Model run for vapour-phase epitaxy, inputs close to those for InGaP. At 850 °C a pure indium surface would lose $r = 21.8$ layers/s. Indium arrives at less than half that rate: the blue curve's left end, where everything that lands leaves again. Yet the black dot in (b) is far from zero. What keeps indium in the solid?

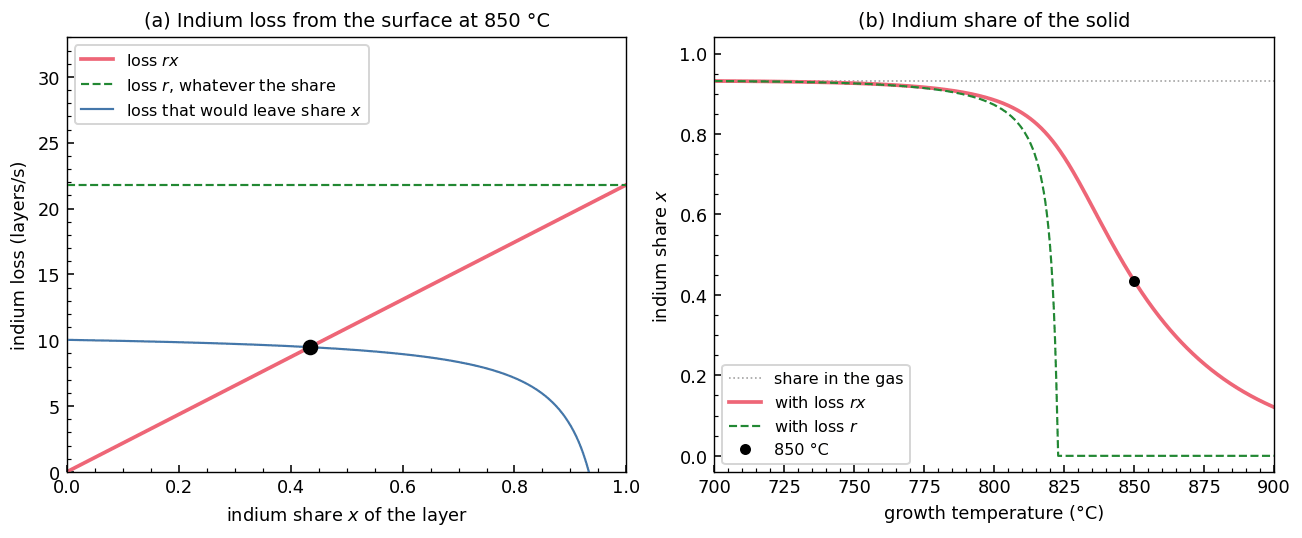

Idea: the loss is $rx$, with $x$ the layer's indium share, so it weakens as the surface runs out of indium. The share settles where salmon meets blue in (a). The green line, a loss that ignores $x$, passes above blue everywhere: no crossing, and no indium in (b).

Quick test. If almost all arriving indium leaves, $rx \approx 10.0$ layers/s, so

$$x \approx 10.0/21.8 = 0.46.$$

The dot sits slightly to the left of that. The remainder is blue's small sag between the left axis and the dot, about half a layer per second: the indium that stays.

Gallium enters only through this sag, which is proportional to its supply. Double the gallium and the sag becomes about 1.1, giving $x \approx (10.0-1.1)/21.8 = 0.41$. Twice the gallium, and the dot hardly moves! Up here, the composition is set mostly by indium's arrival against its escape.

Cost: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
